Row-buffer hit rate of interleaved streams: response to streams, banks and scheduling

Statement

A DRAM has B ≥ 2 banks, each with one row buffer that keeps its row open until another row of that bank is requested. A request to the open row is a hit; any other is a miss and costs one row activation. The model contains no refresh. S ≥ 2 sequential streams are served round-robin, without reordering, k requests per turn. Each stream makes n requests to a row and then moves to a row that no stream has used. The integer k divides n, and each row begins at the start of a turn. The bank of each new row is drawn uniformly and independently of all other draws.

The first request of a turn that continues an already opened row hits with probability

p = (1 − 1/B)^(S−1),  (1)

averaged over the bank draws. For k = 1 this applies to every request except the first of a row. The mean number of misses per request is

m = 1/n + (1 − p)(1/k − 1/n) = (1 − p)/k + p/n,  (2)

and the hit rate is h = 1 − m. For many banks p ≈ p∞ = exp[−(S − 1)/B], in the sense that

0 < ln(p∞/p) < (S − 1)/[2B(B − 1)].  (3)

Proof

Between two turns of one stream, each of the S − 1 others takes one turn, in one bank. Their rows differ from that of the first stream, so its row stays open if and only if they all avoid its bank. Each does so independently with probability 1 − 1/B, which gives (1).

A row is served in n/k turns. Its first request misses. Each of the other n/k − 1 turns begins with a conflict miss with probability 1 − p. All remaining requests directly follow a request to the same row and hit. The mean number of misses per row is thus 1 + (n/k − 1)(1 − p), and division by n gives (2).

Expanding the logarithm gives ln(p∞/p) = (S − 1) Σ 1/(jBʲ), summed over j ≥ 2. Every term is positive. Replacing 1/j by 1/2 and summing the geometric series gives the upper bound in (3).

Question

Two video streams share a model mobile memory with 4 banks, at k = 1. Assume n = 32 requests per row. Assume also that opening and later closing such a row costs Eₐ = 2 nJ, in proportion to the row length. The row energy per request is then E = mEₐ. How do h and E respond to each of these separate changes?

(a) A third stream is added.
(b) The number of banks is doubled.
(c) Streams and banks are both doubled.
(d) Each turn serves four requests.
(e) The rows are made twice as long.
(f) Each stream is confined to two banks of its own.

Prediction by reasoning

Initially p = 3/4. Call the initial miss rate m₀. The hit rate moves opposite to m, and E is proportional to m except in (e).

(a) A second competitor multiplies p by 3/4, so 1 − p grows from 1/4 to 7/16. The term 1/n in (2) is unchanged, so m rises by a factor below 7/4.

(b) The single competitor shares the bank half as often. Conflict misses halve while first requests still miss, so m falls but stays above m₀/2.

(c) The number of streams per bank is unchanged, but a stream does not compete with itself: (S − 1)/B grows from 1/4 to 3/8. By the inclusion–exclusion bounds, 1 − p lies between 3/8 − 3/8² and 3/8. The lower bound exceeds 1/4, so m rises, by a factor below 3/2.

(d) The probability p is unchanged, but the row is exposed to competitors less often. In the last form of (2) the first term drops to a quarter and the second stays, so m falls to a value above m₀/4.

(e) The term p/n halves and (1 − p)/k stays, so m falls by less than half and h rises. Since Eₐ doubles, E = mEₐ rises, by a factor below 2.

(f) Private banks replace the uniform draw and remove all conflicts. The count behind (2) holds with p = 1, so m falls to 1/n.

Calculation

Equations (1) and (2), with p = 1 in (f), give:

Case | p | h | m/m₀ | E (nJ)
initial | 0.750 | 0.727 | 1 | 0.547
(a) 3 streams | 0.562 | 0.545 | 1.66 | 0.910
(b) 8 banks | 0.875 | 0.848 | 0.557 | 0.305
(c) 4 streams, 8 banks | 0.670 | 0.649 | 1.28 | 0.702
(d) k = 4 | 0.750 | 0.914 | 0.314 | 0.172
(e) n = 64 | 0.750 | 0.738 | 0.957 | 1.05
(f) private banks | 1 | 0.969 | 0.114 | 0.0625

Every predicted sign and bound is met. Conflicts cause 89% of the initial misses. Turns of four requests save 69% of the model's row energy, more than the 44% saved by doubling the banks. Doubling the row length raises the hit rate by 1.2 percentage points and the row energy by 91%.

The miss rate falls with every added bank, but stays above the value $1/n$ that private banks reach. The curves show (2) against $B$, treated as continuous, at fixed $n$ = 32, so the row energy is proportional to $m$. Added streams raise the whole curve, while for 2 streams, turns of 4 requests lower it more than doubling the banks does.

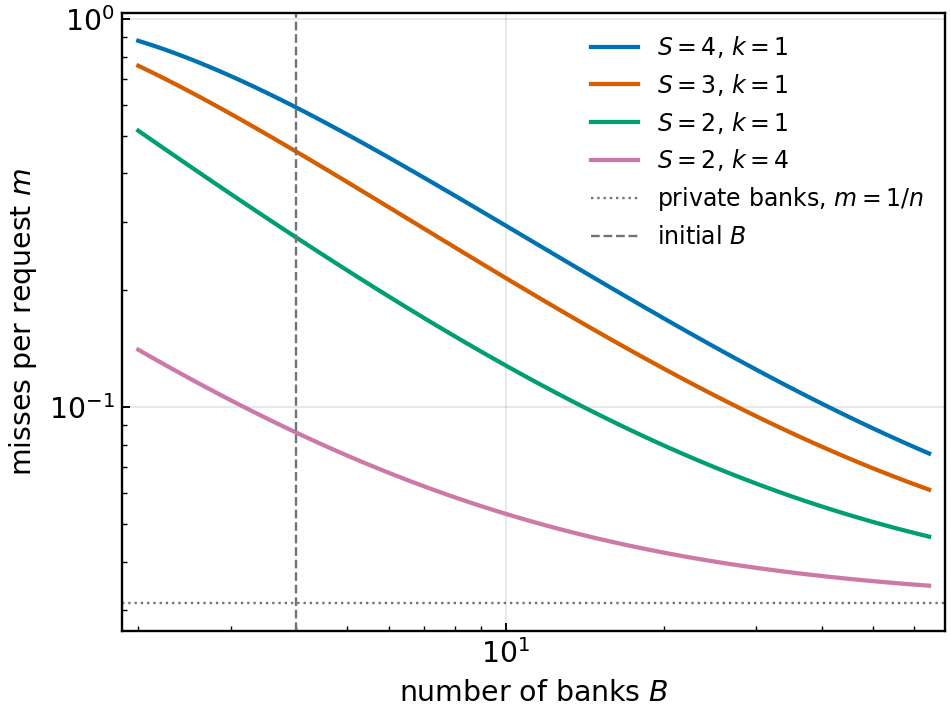

For the initial memory the many-bank form gives p∞ = 0.779, which is 3.8% above p. The ratio obeys (3): ln(p∞/p) = 0.0377 lies below the bound 0.0417.